\section*{Trap lifetime that gives the largest delayed charge}

A trap that takes an electron from a signal packet and releases it after the packet has been transferred can move that electron from one reading of a pixel into a later one. We call the charge that reaches one specified later reading in this way the delayed charge. We derive its mean and variance, find the trap lifetime that makes the mean largest, convert that lifetime into a trap depth, and evaluate the results for a model pixel of a space camera.

\section{Premises and conventions}

Time $t$ is counted from the instant at which the signal packet has left the region of the pixel that contains the traps. The words lifetime and emission time both denote the quantity $\tau$ defined in P3 below. Delayed charge is given as a number $n$ of electrons; the electric charge is $-qn$, where $q$ is the elementary charge. Angle brackets denote the mean over repetitions of the same filling and reading sequence, and $\ln$ is the natural logarithm.

\begin{description}
\item[P1, traps.] The pixel contains $N_t$ radiation-induced traps. Each is either empty or filled with one electron, and all have the same lifetime.
\item[P2, initial state.] The signal packet has filled all $N_t$ traps at $t = 0$. When we compare different lifetimes, we hold $N_t$ fixed.
\item[P3, emission.] A filled trap emits its electron into the conduction band during a short interval $dt$ with probability $dt/\tau$, to first order in $dt$. The time $\tau > 0$ is constant during the sequence. The probability depends neither on how long the trap has been filled nor on the state of the other traps, and the trap loses its electron in no other way.
\item[P4, no recapture.] A trap that is empty at some $t > 0$ stays empty. It is refilled neither by an emitted electron, nor by new signal, nor from the valence band.
\item[P5, collection window.] Electrons emitted before $t_1$ leave with the original packet or are drained by a reset. Every electron emitted between $t_1$ and $t_2$ is collected and counted in the later reading. Electrons emitted after $t_2$ are not counted in that reading. The two times are fixed and finite, with $0 < t_1 < t_2$.
\end{description}

We describe the window by its length and by the ratio of its end points,
\begin{equation}
\Delta = t_2 - t_1 > 0, \qquad r = \frac{t_2}{t_1} > 1 .
\label{eq:window}
\end{equation}
Sections~\ref{sec:one} to \ref{sec:width} rest on P1 to P5. Section~\ref{sec:depth} adds two premises that connect the lifetime with the temperature.

\section{Emission from one trap}
\label{sec:one}

Let $P(t)$ be the probability that a given trap is filled at time $t$. By P2, $P(0) = 1$. Since P4 excludes refilling, the trap is filled at $t + dt$ when it was filled at $t$ and did not emit in between. By P3 the probability of not emitting is $1 - dt/\tau$, whatever the earlier history, so that $P(t + dt) = P(t)(1 - dt/\tau)$ to first order. Subtracting $P(t)$, dividing by $dt$ and letting $dt$ tend to zero gives
\begin{equation}
\frac{dP}{dt} = -\frac{P}{\tau} .
\label{eq:rate}
\end{equation}
By Eq.~\eqref{eq:rate} the product $P e^{t/\tau}$ has zero time derivative. It therefore keeps its initial value of one, and
\begin{equation}
P(t) = e^{-t/\tau} .
\label{eq:survival}
\end{equation}

The probability that the emission falls between $t$ and $t + dt$ is the probability of being filled at $t$ multiplied by $dt/\tau$. The instant of emission thus has the probability density
\begin{equation}
w(t) = \frac{1}{\tau} \, e^{-t/\tau} .
\label{eq:density}
\end{equation}
Its integral over all positive times is one, and an integration by parts gives $\int_0^\infty t \, w(t) \, dt = \tau$. The emission time of P3 is therefore also the mean time for which the trap holds its electron, which justifies calling it the lifetime.

By P5 the electron is counted when its instant of emission lies in the window. The probability of this event is
\begin{equation}
f(\tau) = \int_{t_1}^{t_2} w(t) \, dt = e^{-t_1/\tau} - e^{-t_2/\tau} .
\label{eq:f}
\end{equation}
We call $f$ the delayed fraction. Taking out the first exponential gives the product form
\begin{equation}
f(\tau) = e^{-t_1/\tau} \left( 1 - e^{-\Delta/\tau} \right) .
\label{eq:product}
\end{equation}
The first factor is the probability that the trap is still filled when the window opens, and it rises with $\tau$. The second is the probability that a trap filled at that moment emits before the window closes, and it falls with $\tau$. Both lie strictly between zero and one, so $0 < f < 1$.

\section{The delayed charge of all the traps}

Give trap $i$ a variable $X_i$ that equals one if it emits in the window and zero otherwise. By P4 a trap emits at most once, so the number of delayed electrons is $n = \sum_i X_i$. Each $X_i$ has mean $f$, and the mean of a sum is the sum of the means. Hence
\begin{equation}
\langle n \rangle = N_t \left[ e^{-t_1/\tau} - e^{-t_2/\tau} \right] .
\label{eq:mean}
\end{equation}
By Eq.~\eqref{eq:survival} this is the mean number of filled traps at $t_1$ less the mean number at $t_2$.

Because $X_i$ is zero or one, $X_i^2 = X_i$, and its variance is $f - f^2$. The traps are independent by P3, so their variances add:
\begin{equation}
\mathrm{Var}(n) = N_t \, f (1 - f) .
\label{eq:var}
\end{equation}
The number $N_t$ is fixed by P2. Finding the lifetime with the largest mean delayed charge is therefore the same problem as finding the maximum of $f(\tau)$.

\section{The lifetime of largest delayed charge}
\label{sec:max}

We first examine the two ends of the range of lifetimes. In Eq.~\eqref{eq:product} we may replace either factor by one to obtain an upper bound, and we may use $1 - e^{-z} < z$ for $z > 0$ in the second factor. This gives
\begin{equation}
f(\tau) < e^{-t_1/\tau}, \qquad f(\tau) < \frac{\Delta}{\tau} .
\label{eq:bounds}
\end{equation}
The first bound shows that $f \to 0$ as $\tau \to 0$: the traps have emptied before the window opens. The second shows that $f \to 0$ as $\tau \to \infty$: the traps are still filled when it closes.

To locate the maximum between these ends, we differentiate Eq.~\eqref{eq:f}. The chain rule gives $d(e^{-t/\tau})/d\tau = (t/\tau^2) \, e^{-t/\tau}$, and so
\begin{equation}
\frac{df}{d\tau} = \frac{t_1 e^{-t_1/\tau} - t_2 e^{-t_2/\tau}}{\tau^2}
= \frac{t_1}{\tau^2} \, e^{-t_1/\tau} \left[ 1 - r \, e^{-\Delta/\tau} \right] .
\label{eq:slope}
\end{equation}
The factor in front of the square bracket is positive, since $t_1 > 0$. The slope therefore has the sign of the bracket. As $\tau$ runs from zero to infinity, $e^{-\Delta/\tau}$ rises continuously and strictly from zero to one, so the bracket falls strictly from $1$ to $1 - r$, which is negative. It passes through zero once, at a lifetime $\tau_*$ that satisfies
\begin{equation}
e^{\Delta/\tau_*} = r .
\label{eq:condition}
\end{equation}
Taking the logarithm gives $\Delta/\tau_* = \ln r$, and with Eq.~\eqref{eq:window} we obtain the main result,
\begin{equation}
\boxed{ \tau_* = \frac{t_2 - t_1}{\ln (t_2/t_1)} } .
\label{eq:taustar}
\end{equation}
The slope is positive for all $\tau < \tau_*$ and negative for all $\tau > \tau_*$. Thus $\tau_*$ is the unique global maximum of the mean delayed charge. It is fixed by the two times of the window and does not depend on $N_t$.

Both limits on the window in P5 are needed for this conclusion. With $t_1 = 0$, Eq.~\eqref{eq:f} becomes $1 - e^{-t_2/\tau}$, which falls for all $\tau$. With $t_2$ infinite it becomes $e^{-t_1/\tau}$, which rises for all $\tau$. Neither function has a maximum at a finite positive lifetime.

\section{Position of the maximum within the window}

The right side of Eq.~\eqref{eq:taustar} is called the logarithmic mean of $t_1$ and $t_2$. To compare it with the geometric and arithmetic means, put $t_g = \sqrt{t_1 t_2}$ and $y = \frac{1}{2} \ln r > 0$. Then $t_1 = t_g e^{-y}$ and $t_2 = t_g e^{y}$, so that
\begin{equation}
\tau_* = t_g \, \frac{\sinh y}{y}, \qquad \frac{t_1 + t_2}{2} = t_g \cosh y .
\label{eq:hyperbolic}
\end{equation}
The two functions of $y$ have the power series
\begin{equation}
\frac{\sinh y}{y} = \sum_{j=0}^{\infty} \frac{y^{2j}}{(2j+1)!}, \qquad
\cosh y = \sum_{j=0}^{\infty} \frac{y^{2j}}{(2j)!} .
\label{eq:series}
\end{equation}
Both series begin with one. Every later term is positive, and each is smaller in the first series than in the second. Hence $1 < (\sinh y)/y < \cosh y$, and multiplication by $t_g$ gives
\begin{equation}
t_1 < \sqrt{t_1 t_2} < \tau_* < \frac{t_1 + t_2}{2} < t_2 .
\label{eq:order}
\end{equation}
The lifetime of largest delayed charge thus lies inside the window, in its first half. When $t_2$ approaches $t_1$, the outer members of Eq.~\eqref{eq:order} close in and $\tau_*$ tends to $t_1$.

\section{Height of the maximum}

Measure the two ends of the window in units of $\tau_*$. Since $\Delta = (r - 1) t_1$, Eq.~\eqref{eq:taustar} gives
\begin{equation}
a = \frac{t_1}{\tau_*} = \frac{\ln r}{r - 1}, \qquad
b = \frac{t_2}{\tau_*} = \frac{r \ln r}{r - 1} .
\label{eq:ab}
\end{equation}
At the maximum the first factor of Eq.~\eqref{eq:product} is $e^{-a} = r^{-1/(r-1)}$. The second is $1 - 1/r$, by Eq.~\eqref{eq:condition}. The largest delayed fraction $f_* = f(\tau_*)$ is their product,
\begin{equation}
f_* = \left( 1 - \frac{1}{r} \right) r^{-1/(r-1)} = (r - 1) \, r^{-r/(r-1)} .
\label{eq:fstar}
\end{equation}
The times enter this expression through their ratio. Stretching the whole sequence by a common factor therefore multiplies $\tau_*$ by that factor and leaves the height of the maximum unchanged.

To find how the height varies with $r$, we differentiate $\ln f_* = \ln (r - 1) - r \ln r/(r - 1)$:
\begin{equation}
\frac{d \ln f_*}{dr} = \frac{1}{r - 1} - \frac{(r - 1) - \ln r}{(r - 1)^2} = \frac{\ln r}{(r - 1)^2} > 0 .
\label{eq:monotone}
\end{equation}
The height rises strictly with $r$. For $r \to 1$ we have $a \to 1$, so $f_*/(r - 1) \to 1/e$ and the height tends to zero. For $r \to \infty$ we have $a \to 0$, so both factors in Eq.~\eqref{eq:fstar} tend to one, and so does $f_*$.

The height also bounds the delayed charge of a mixed population. Drop the common lifetime from P1 and give trap $i$ its own lifetime $\tau_i$. The mean of $X_i$ is then $f(\tau_i)$, which cannot exceed $f_*$, and therefore
\begin{equation}
\langle n \rangle = \sum_{i=1}^{N_t} f(\tau_i) \le N_t f_* .
\label{eq:mixed}
\end{equation}
Equality requires every $\tau_i$ to equal $\tau_*$. The bound can be evaluated without knowing the lifetimes. For a window of fixed length, $r = 1 + \Delta/t_1$, so opening the window later reduces $r$ and, by Eq.~\eqref{eq:monotone}, lowers the bound.

Returning to a common lifetime, we can now locate the largest variance. The product $f(1 - f)$ in Eq.~\eqref{eq:var} rises with $f$ below $1/2$ and falls above it. If $f_* \le 1/2$, the variance is largest at $\tau_*$, together with the mean. If $f_* > 1/2$, the variance reaches its largest value $N_t/4$ at the two lifetimes where $f = 1/2$ and has a local minimum at $\tau_*$. By Eq.~\eqref{eq:monotone} a single ratio separates these cases. Solving $f_* = 1/2$ numerically gives $r = 4.40$.

\section{Width of the maximum}
\label{sec:width}

To describe lifetimes by their ratio to $\tau_*$, introduce $x = \ln (\tau/\tau_*)$. With $u = t_1/\tau = a e^{-x}$ and $v = t_2/\tau = b e^{-x}$, Eq.~\eqref{eq:f} becomes
\begin{equation}
f = e^{-u} - e^{-v} = \exp ( -a e^{-x} ) - \exp ( -b e^{-x} ) .
\label{eq:shape}
\end{equation}
Since $du/dx = -u$ and $dv/dx = -v$, the first two derivatives are
\begin{equation}
\frac{df}{dx} = u e^{-u} - v e^{-v}, \qquad
\frac{d^2 f}{dx^2} = (u - 1) \, u e^{-u} - (v - 1) \, v e^{-v} .
\label{eq:derivs}
\end{equation}
At $x = 0$ the first derivative vanishes, so $a e^{-a}$ and $b e^{-b}$ have a common value, which we call $s$. The second derivative there is $-s(b - a)$. The height can be written as $f_* = s/a - s/b = s(b - a)/(ab)$. Eliminating $s$ shows that the second derivative equals $-ab f_*$, and Taylor's theorem gives
\begin{equation}
f = f_* \left[ 1 - \frac{ab}{2} \, x^2 + O(x^3) \right], \qquad
ab = \frac{t_1 t_2}{\tau_*^2} = \left( \frac{y}{\sinh y} \right)^2 .
\label{eq:curvature}
\end{equation}
The last equality uses Eq.~\eqref{eq:hyperbolic}. By the series in Eq.~\eqref{eq:series}, $ab$ is less than one and decreases as $y$ grows. A larger ratio $r$ therefore makes the top of the curve $f/f_*$ flatter.

Because $f$ falls strictly to zero on each side of its maximum, the equation
\begin{equation}
\exp ( -a e^{-x} ) - \exp ( -b e^{-x} ) = \frac{f_*}{2}
\label{eq:half}
\end{equation}
has one negative root $x_-$ and one positive root $x_+$. Traps with lifetimes between $\tau_- = \tau_* e^{x_-}$ and $\tau_+ = \tau_* e^{x_+}$ deliver at least half of the largest mean delayed charge.

A width in closed form follows from the area under the curve. We insert the integral of Eq.~\eqref{eq:f} and use $dx = d\tau/\tau$. The integrand is positive, so Tonelli's theorem allows the two integrations to be exchanged. The substitution $\lambda = 1/\tau$ turns the inner integral into $\int_0^\infty e^{-\lambda t} \, d\lambda = 1/t$, and
\begin{equation}
\int_{-\infty}^{\infty} f \, dx
= \int_{t_1}^{t_2} dt \int_0^\infty \frac{e^{-t/\tau}}{\tau^2} \, d\tau
= \int_{t_1}^{t_2} \frac{dt}{t} = \ln r .
\label{eq:area}
\end{equation}
We define the equivalent width $W$ as the width in $x$ of a rectangle with the same height and area as the curve:
\begin{equation}
W = \frac{\ln r}{f_*} .
\label{eq:W}
\end{equation}

\section{From lifetime to trap depth}
\label{sec:depth}

Let $E_c$ be the conduction band edge, $E_t$ the trap level, and $E = E_c - E_t > 0$ the trap depth. We write $T$ for the temperature, $k_B$ for the Boltzmann constant and $E_F$ for the Fermi level. Two further premises define a model semiconductor.

\begin{description}
\item[P6, band and trap.] The conduction band has one isotropic parabolic valley with an assumed effective mass $m^*$ and two spin states, and its electrons obey Boltzmann statistics. The gap is wide enough to contain the depths considered. An empty trap has an assumed capture cross-section $\sigma$ that is independent of the electron energy. The filled and empty states of a trap have equal statistical weights.
\item[P7, thermal emission.] The emission rate in the operating pixel equals its value in thermal equilibrium at the same temperature, with no dependence on the electric field. The quantities $E$, $\sigma$ and $m^*$ do not depend on temperature.
\end{description}

By P7 we may calculate $\tau$ in equilibrium, where capture and emission balance. An electron with kinetic energy $\epsilon$ has the speed $v_e = \sqrt{2\epsilon/m^*}$. The parabolic band has the density of states per unit volume and energy
\begin{equation}
g(\epsilon) = \frac{1}{2\pi^2} \left( \frac{2m^*}{\hbar^2} \right)^{3/2} \sqrt{\epsilon} ,
\end{equation}
so that $g v_e = 2 m^* \epsilon/(\pi^2 \hbar^3)$. The capture rate $C$ of an empty trap is the cross-section multiplied by the speed and summed over the electrons in unit volume:
\begin{equation}
C = \sigma \int_0^\infty g v_e \, e^{-(E_c + \epsilon - E_F)/k_B T} \, d\epsilon
= \nu \, e^{-(E_c - E_F)/k_B T} .
\label{eq:capture}
\end{equation}
Here we used $\int_0^\infty \epsilon \, e^{-\epsilon/k_B T} \, d\epsilon = (k_B T)^2$ and defined the rate
\begin{equation}
\nu = \frac{2 \sigma m^* (k_B T)^2}{\pi^2 \hbar^3} .
\label{eq:nu}
\end{equation}

Let $p$ be the equilibrium probability that the trap is filled. Detailed balance requires $p/\tau = C(1 - p)$. With equal statistical weights, the Fermi--Dirac distribution gives $(1 - p)/p = e^{(E_t - E_F)/k_B T}$. When this ratio is multiplied by Eq.~\eqref{eq:capture}, the Fermi level cancels and $1/\tau = \nu \, e^{-E/k_B T}$, that is,
\begin{equation}
\tau = \frac{1}{\nu} \, e^{E/k_B T} .
\label{eq:arrhenius}
\end{equation}
At fixed temperature and cross-section the lifetime rises strictly with depth. Provided that $\nu \tau_* > 1$, one positive depth has the lifetime $\tau_*$, and it gives the largest delayed charge:
\begin{equation}
E_* = k_B T \ln (\nu \tau_*) .
\label{eq:Estar}
\end{equation}
Dividing Eq.~\eqref{eq:arrhenius} by its value at $E_*$ shows that $x = (E - E_*)/k_B T$. The widths of Section~\ref{sec:width} therefore become widths in trap depth on multiplication by $k_B T$. The half-maximum depths are $E_\pm = E_* + k_B T x_\pm$, and the equivalent width is $k_B T W$.

For one trap of fixed depth, Eqs.~\eqref{eq:nu} and \eqref{eq:arrhenius} relate the lifetimes at two temperatures $T$ and $T'$:
\begin{equation}
\frac{\tau(T')}{\tau(T)} = \left( \frac{T}{T'} \right)^2
\exp \left[ \frac{E}{k_B} \left( \frac{1}{T'} - \frac{1}{T} \right) \right] .
\label{eq:temperature}
\end{equation}
Both factors exceed one for $T' < T$, so cooling lengthens the lifetime. By Section~\ref{sec:max}, with the window and $N_t$ fixed, cooling raises the mean delayed charge as long as $\tau < \tau_*$ and lowers it once $\tau > \tau_*$.

\section{Numerical illustration: a space camera pixel}

Consider a model pixel of a space camera at $T = 250$~K. A bright exposure fills its radiation-induced traps, and the packet is transferred at $t = 0$. The photodiode is held in reset until $t_1 = 2$~ms and then collects charge in a dark exposure that ends at $t_2 = 20$~ms. We assume $N_t = 40$ filled traps, an assumed cross-section $\sigma = 0.1$~nm$^2$ and an assumed effective mass $m^* = 0.5 \, m_e$, where $m_e$ is the free electron mass. The electron counts and trap depths below rest on these assumed parameters and are results of the model.

The window has the length $\Delta = 18$~ms and the ratio $r = 10$. Equations~\eqref{eq:taustar} and \eqref{eq:fstar} give
\begin{equation}
\tau_* = 7.82 \ \mathrm{ms}, \qquad f_* = 0.697 .
\end{equation}
As Eq.~\eqref{eq:order} requires, $\tau_*$ lies between the geometric mean of 6.32~ms and the arithmetic mean of 11~ms.

At this lifetime the mean delayed charge is $N_t f_* = 27.9$ electrons. Of the remaining electrons, a mean of $N_t (1 - e^{-a}) = 9.03$ is drained before the window opens, and a mean of $N_t e^{-b} = 3.10$ is still trapped when it closes. By Eq.~\eqref{eq:var} the delayed charge has a standard deviation of 2.91 electrons. Since $f_* > 1/2$ for this window, the variance has a local minimum at $\tau_*$.

The thermal energy is $k_B T = 21.5$~meV, and Eq.~\eqref{eq:nu} gives $\nu = 93.8$~ns$^{-1}$. The condition $\nu \tau_* > 1$ is met, with $\ln (\nu \tau_*) = 20.4$. By Eq.~\eqref{eq:Estar} the depth of largest delayed charge is
\begin{equation}
E_* = 0.440 \ \mathrm{eV} .
\end{equation}
A cross-section ten times larger would raise this depth by $k_B T \ln 10 = 49.6$~meV and leave $\tau_*$ and $f_*$ unchanged. The table follows from Eqs.~\eqref{eq:f}, \eqref{eq:mean} and \eqref{eq:arrhenius}; in each row all the traps have the stated lifetime.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\tau/\tau_*$ & $\tau$ (ms) & $E$ (eV) & $f$ & $\langle n \rangle$ \\
\hline
$1/10$ & 0.782 & 0.390 & 0.077 & 3.1 \\
$1/3$ & 2.61 & 0.416 & 0.464 & 18.5 \\
$1$ & 7.82 & 0.440 & 0.697 & 27.9 \\
$3$ & 23.5 & 0.463 & 0.492 & 19.7 \\
$10$ & 78.2 & 0.489 & 0.200 & 8.0 \\
\hline
\end{tabular}
\end{center}

The roots of Eq.~\eqref{eq:half} are $x_- = -1.42$ and $x_+ = 1.62$, so the peak extends farther toward long lifetimes than toward short ones. At least half of the largest delayed charge is delivered for lifetimes from 1.90~ms to 39.4~ms, which correspond to depths from 0.409~eV to 0.475~eV. Equation~\eqref{eq:W} gives $W = 3.30$, or an equivalent width in depth of 71.2~meV.

Equation~\eqref{eq:product} writes the delayed fraction as the product of a rising and a falling factor, and the figure shows $f$ and both factors against the lifetime, on a logarithmic axis, for $t_1 = 2$~ms and $t_2 = 20$~ms. The curve follows $e^{-t_1/\tau}$ at short lifetimes, where most traps empty before the window opens, and $1 - e^{-\Delta/\tau}$ at long ones, where most are still filled when it closes. Between these limits it peaks at $\tau_* = 7.82$~ms with the height $f_* = 0.697$, and its crossings of the line $f_*/2$ show the greater reach of the peak toward long lifetimes.

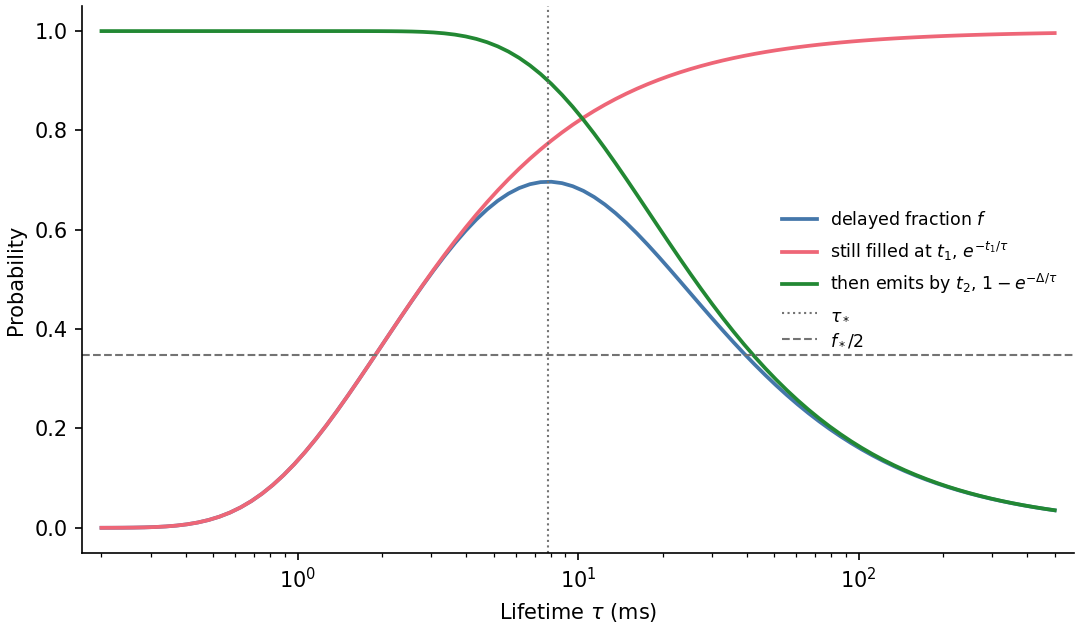

Finally, keep the depth at the value $E_*$ found for 250~K and change the temperature. By Eq.~\eqref{eq:temperature}, cooling to 230~K lengthens the lifetime to 54.5~ms, and the mean delayed charge drops to 10.8 electrons. Warming to 270~K shortens the lifetime to 1.48~ms, and the mean delayed charge drops to 10.3 electrons. By Eq.~\eqref{eq:mixed}, no distribution of lifetimes among the 40 traps of this pixel gives a mean delayed charge above the 27.9 electrons reached at $\tau_* = 7.82$~ms.